# Resistance of a perforated baffle: the two-node model

An insulating baffle stands between the anode and the wafer of a tin-silver bump plater, and the plating current crosses it through round holes. Take holes of radius $a$ and pitch $p$, a plate of thickness $t$ and a bath of conductivity $\kappa$. The general statement is that a sparse array of such holes adds an area resistance of approximately

$$r_0=\frac{p^2\,(t+\pi a/2)}{\pi a^2\kappa}. \tag{1}$$

Equation (1) is the exact resistance of a model with two nodes and three conductances. For the full field problem in the sparse limit it is a lower bound, which is attained at $t=0$. Both results are derived below.

## Premises and conventions

- The bath is an ohmic conductor of uniform conductivity $\kappa$, without concentration gradients. The current is steady, so $\mathbf j=-\kappa\nabla\phi$ and $\nabla^2\phi=0$.
- The plate is flat and laterally unbounded. No current enters its faces or the walls of its holes.
- The holes are straight cylinders on a square lattice with $p>2a$. The open fraction is $\theta=\pi a^2/p^2$.
- The electrodes are far from the plate. There the current density is uniform, normal to the plate and of size $\bar j$, so each hole carries $I=\bar j p^2$.

Far from the plate the potential is linear in the distance from it. Extrapolate this linear potential on each side to the plate face on that side, and call the difference of the two values $U$. The resistance per hole is $R=U/I$, and the **area resistance** is

$$r=\frac{U}{\bar j}=p^2R .$$

The **sparse limit** is $a/p\to0$ at fixed $t/a$. In this limit each hole joins two half-spaces of bath, and $U$ is the potential difference between their distant parts.

The plate displaces a layer of bath with area resistance $t/\kappa$. Inserting it between fixed electrodes therefore adds $r-t/\kappa$. The ratio of $t/\kappa$ to $r_0$ is less than $\theta$, so this subtraction drops out in the sparse limit.

## The model

Take one hole in the sparse limit and add one premise: **each mouth of the hole is an equipotential**. This amounts to covering each mouth with a perfectly conducting film that has no thickness and no interface resistance. The two films are the nodes, with potentials $V_1$ upstream and $V_2$ downstream. The distant bath is at $U$ upstream and at $0$ downstream.

The films divide the liquid into the bore and two half-spaces. A single potential function solves each region.

### The bore

A potential that falls linearly along the axis from $V_1$ to $V_2$ satisfies Laplace's equation, is constant on both films and sends no current into the wall. Its current density is uniform, and the conductance of the bore is

$$g_b=\frac{\pi a^2\kappa}{t}. \tag{2}$$

### One mouth

Let $\rho$ be the distance from the axis and $z\ge0$ the distance from the plate face. The disc $\rho<a$, $z=0$ is at potential $V$, the rest of the face is insulating, and the potential vanishes at infinity. Introduce oblate spheroidal coordinates by

$$\rho=a\sqrt{(1+\xi^2)(1-\eta^2)},\qquad z=a\,\xi\eta ,$$

with $\xi\ge0$ and $0\le\eta\le1$. The mouth is the surface $\xi=0$, and the insulating face is $\eta=0$. For an axisymmetric potential, Laplace's equation reads

$$\frac{\partial}{\partial\xi}\left[(1+\xi^2)\frac{\partial\phi}{\partial\xi}\right]+\frac{\partial}{\partial\eta}\left[(1-\eta^2)\frac{\partial\phi}{\partial\eta}\right]=0 .$$

A potential independent of $\eta$ sends no current through the face. For such a potential $(1+\xi^2)\,d\phi/d\xi$ is constant, and the two boundary values give

$$\phi=V\left(1-\frac{2}{\pi}\arctan\xi\right). \tag{3}$$

On the axis $z=a\xi$, so half of the potential drop outside a mouth occurs within one radius of it.

At the mouth, a step along the normal is $dz=a\eta\,d\xi$ with $\eta=\sqrt{1-\rho^2/a^2}$. The current density leaving the mouth is therefore

$$j(\rho)=\frac{2\kappa V}{\pi\sqrt{a^2-\rho^2}}. \tag{4}$$

Integration over the disc gives $I=\int_0^a j\,2\pi\rho\,d\rho=4\kappa aV$. The conductance of one mouth is

$$g_m=4\kappa a , \tag{5}$$

and its inverse, $1/(4\kappa a)$, is the **access resistance** of that mouth.

### The network

Conservation of current at the two nodes requires

$$\begin{pmatrix}g_m+g_b&-g_b\\-g_b&g_m+g_b\end{pmatrix}\begin{pmatrix}V_1\\V_2\end{pmatrix}=\begin{pmatrix}g_mU\\0\end{pmatrix}.$$

The sum of the two rows gives $V_1+V_2=U$. The second row then gives

$$V_2=\frac{g_b}{g_m+2g_b}\,U=\frac{\pi a}{4t+2\pi a}\,U .$$

The current is $I=g_mV_2$, so the resistance of the model is

$$R_0=\frac{t}{\pi a^2\kappa}+\frac{2}{4\kappa a}=\frac{t+\pi a/2}{\pi a^2\kappa}. \tag{6}$$

Multiplication by $p^2$ gives equation (1). Each mouth has the resistance of an extra length $\pi a/4$ of bore, and the term $\pi a/2$ is the access resistance of both mouths together.

The mouths take the share $(\pi a/2)/(t+\pi a/2)$ of the voltage, which exceeds one half when $t<\pi a/2$. In terms of the open fraction, $r_0=(t+\pi a/2)/(\kappa\theta)$. A plate of vanishing thickness thus keeps the area resistance $\pi a/(2\kappa\theta)$, which at fixed open fraction is proportional to the hole radius.

The plate thickness $t$ is varied in the plot, which shows $r_0$ and its two parts on logarithmic axes for $a$ = 0.5 mm, $p$ = 5 mm and an assumed conductivity of 20 S/m. The bore and the mouths contribute equally at $t=\pi a/2$ = 0.785 mm. For thicker plates $r_0$ approaches the bore term, which is proportional to $t$, and for thinner plates it levels off at the 12.5 Ω cm² of the two mouths.

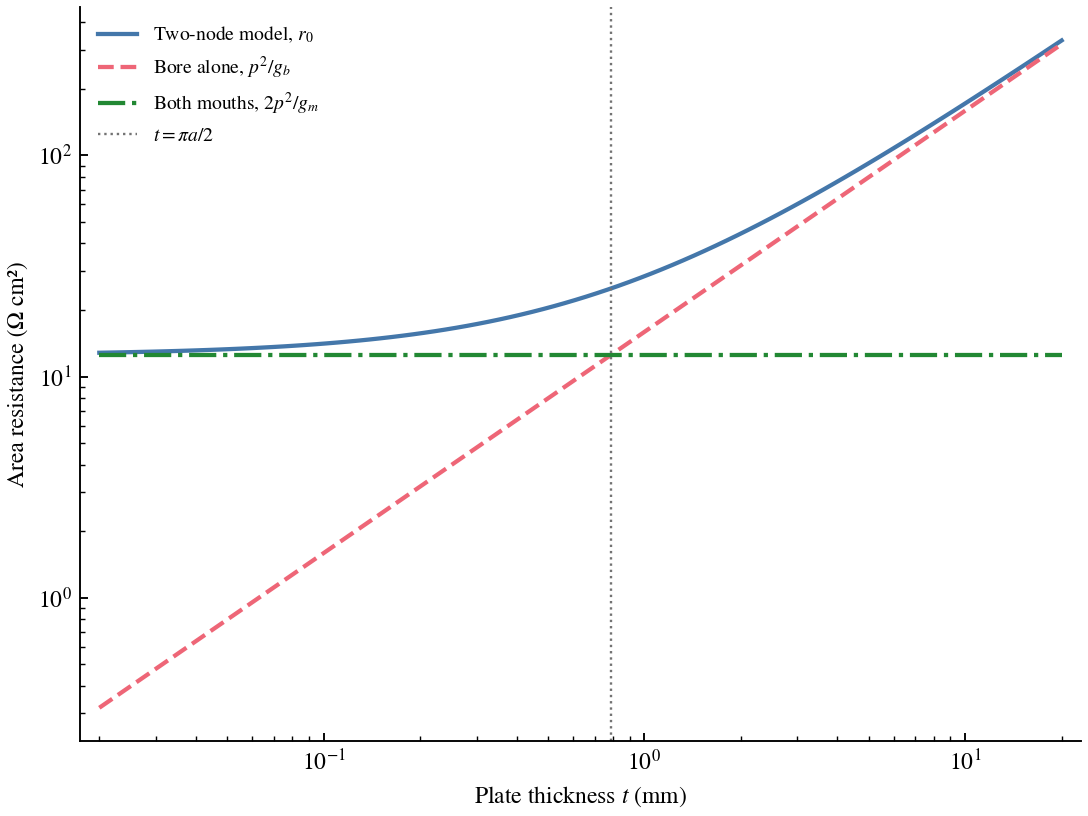

## Numbers for a model baffle

Take $a$ = 0.5 mm, $p$ = 5 mm and $t$ = 3 mm, with a mean current density of 20 mA/cm² at the baffle. The bath has an assumed conductivity of 20 S/m. The resistances and voltages below belong to this model bath.

| Quantity | Formula | Value |
|---|---|---|
| Open fraction | $\pi a^2/p^2$ | 3.14 % |
| Bore resistance | $1/g_b$ | 191 Ω |
| Access resistance of one mouth | $1/g_m$ | 25 Ω |
| Resistance per hole | $R_0$ | 241 Ω |
| Area resistance | $r_0=p^2R_0$ | 60.2 Ω cm² |
| Current per hole | $\bar jp^2$ | 5 mA |
| Voltage across the baffle | $U=\bar jr_0$ | 1.20 V |
| Drop outside each mouth | $V_2$ | 0.125 V |

The baffle has the same area resistance as a layer of open bath of thickness $\kappa r_0$ = 120 mm.

## Comparison: a hole without the films

Remove the films and stay in the sparse limit. Write the resistance of the full field problem as

$$R=\frac{t+\ell}{\pi a^2\kappa},$$

which defines the end length $\ell$. The model has $\ell=\pi a/2$. Two variational principles bound $\ell$ from below and from above.

### Lower bound

Dirichlet's principle states that, among continuous potentials with the prescribed values far from the plate, the true one minimises the power $\kappa\int|\nabla\phi|^2\,d^3x$. The minimum is $U^2/R$. The potential of the model is continuous across both films, so it is an admissible trial function, and its power is $U^2/R_0$. Hence $R\ge R_0$.

At $t=0$ the two half-spaces meet at one disc, and both have the current density (4) there. The potential and the normal current are then continuous, so the model solves the full problem and $R=R_0$.

For $t>0$ the bore delivers a uniform current density while the half-space draws the profile (4). The films carry the difference sideways. The potential of the model then differs from the unique minimiser, and $R>R_0$.

### Upper bound

Thomson's principle states that, among divergence-free current fields that carry $I$ through the hole and do not enter the insulator, the true one minimises $\kappa^{-1}\int|\mathbf j|^2\,d^3x$. The minimum is $I^2R$. As a trial field take a uniform current in the bore, continued in each half-space by the potential flow that a uniformly fed mouth produces.

To find the power in a half-space, describe an axisymmetric mouth current by its normalised Fourier transform,

$$f(k)=\frac{2\pi}{I}\int_0^a j(\rho)\,J_0(k\rho)\,\rho\,d\rho ,\qquad f(0)=1,$$

where $J_0$, and $J_1$ below, are Bessel functions. A component of lateral wave number $k$ produces a potential that decays as $e^{-kz}$. Its surface potential is its current density divided by $\kappa k$. The power is the surface integral of $\phi j$, and Parseval's theorem turns it into $I^2R_m$, with the mouth resistance

$$R_m=\int\frac{d^2k}{(2\pi)^2}\,\frac{f(k)^2}{\kappa k}=\frac{1}{2\pi\kappa}\int_0^\infty f(k)^2\,dk . \tag{7}$$

The two profiles give:

| Mouth current | $f(k)$ | $\int_0^\infty f^2\,dk$ | $R_m$ |
|---|---|---|---|
| Profile (4) | $\sin(ka)/(ka)$ | $\pi/(2a)$ | $1/(4\kappa a)$ |
| Uniform | $2J_1(ka)/(ka)$ | $16/(3\pi a)$ | $8/(3\pi^2\kappa a)$ |

The first row reproduces (5). The second row, counted twice and added to the bore resistance, is an upper bound on $R$. For every thickness, therefore,

$$\frac{\pi}{2}\le\frac{\ell}{a}\le\frac{16}{3\pi}. \tag{8}$$

The two limits are 1.571 and 1.698. The relative amount by which the full resistance exceeds the model's obeys

$$0\le\frac{R-R_0}{R_0}\le\frac{\left[16/(3\pi)-\pi/2\right]a}{t+\pi a/2}. \tag{9}$$

The right side is at most 8.08 % and falls as the plate thickens. With the radius, pitch and conductivity used above:

| $t$ (mm) | $r_0$ (Ω cm²) | Share of the mouths (%) | Bound (9) (%) |
|---|---|---|---|
| 0.2 | 15.7 | 79.7 | 6.44 |
| 1 | 28.4 | 44.0 | 3.55 |
| 3 | 60.2 | 20.7 | 1.68 |
| 10 | 172 | 7.28 | 0.588 |

## Comparison: a finite pitch

On the square lattice the lateral wave vectors are restricted to $2\pi\mathbf n/p$, where $\mathbf n$ is a pair of integers and $n=|\mathbf n|$. The term $\mathbf n=0$ is the uniform flow in the open bath, which the extrapolation in the definition of $U$ removes. The remaining terms replace (7) by

$$R_m(p)=\frac{1}{2\pi\kappa p}\sum_{\mathbf n\ne0}\frac{f(2\pi n/p)^2}{n}. \tag{10}$$

Replacing the sum by an integral over the plane of $\mathbf n$ gives back (7). As $a/p\to0$, the factor $f^2$ becomes an ever wider smooth cutoff that equals 1 at the origin. The sum minus the integral then tends to a constant $C$, the same difference taken for $1/n$ itself.

To evaluate $C$, split $1/n$ into $\operatorname{erfc}(\sqrt\pi\,n)/n$ and $\operatorname{erf}(\sqrt\pi\,n)/n$, and let $S$ be the sum of the first part over $\mathbf n\ne0$. The integral of the first part is 2, so that part contributes $S-2$. The two-dimensional Fourier transform of the second part has the form of the first. By Poisson's summation formula its full lattice sum minus its integral is $S$, and leaving out its value 2 at the origin gives $S-2$ again. Thus

$$C=-4+2\sum_{\mathbf n\ne0}\frac{\operatorname{erfc}(\sqrt\pi\,n)}{n},$$

which equals −3.900. To first order in $a/p$, each mouth resistance changes by $C/(2\pi\kappa p)$. For a uniformly fed mouth of the model baffle this gives 20.8 Ω. Direct summation of (10), with both integers running from −20 to 20, gives 20.8 Ω.

The change is the same for every profile, because $f(0)=1$ for all of them. It therefore shifts both bounds in (8) equally. Two mouths change the end length by $Ca^2/p$, so to first order in $a/p$

$$\frac{\pi}{2}+C\,\frac ap\;\le\;\frac{\ell}{a}\;\le\;\frac{16}{3\pi}+C\,\frac ap . \tag{11}$$

Since $C$ is negative, neighbouring holes lower the access resistance. The shift is larger than the width of the interval (8) when $p/a$ is below 30.7.

For the model baffle, (11) places $r$ between 57.1 and 58.2 Ω cm². Subtracting the displaced bath, $t/\kappa$ = 1.50 Ω cm², leaves an added area resistance between 55.6 and 56.7 Ω cm². At this pitch equation (1) is higher than the added resistance by between 6.3 and 8.3 %.

Relative to $r_0$, the pitch term is $|C|a^2/[p\,(t+\pi a/2)]$ and the displaced bath is $t/(\kappa r_0)$. At the same radius and thickness they take these values:

| $p$ (mm) | $r_0$ (Ω cm²) | Pitch term (%) | Displaced bath (%) |
|---|---|---|---|
| 5 | 60.2 | 5.15 | 2.49 |
| 10 | 241 | 2.58 | 0.622 |
| 50 | 6020 | 0.515 | 0.0249 |

The pitch term falls as $1/p$ and the displaced bath as $1/p^2$. In the sparse limit both vanish, and the area resistance added by this plate exceeds the two-node result (1) by at most 1.68 %.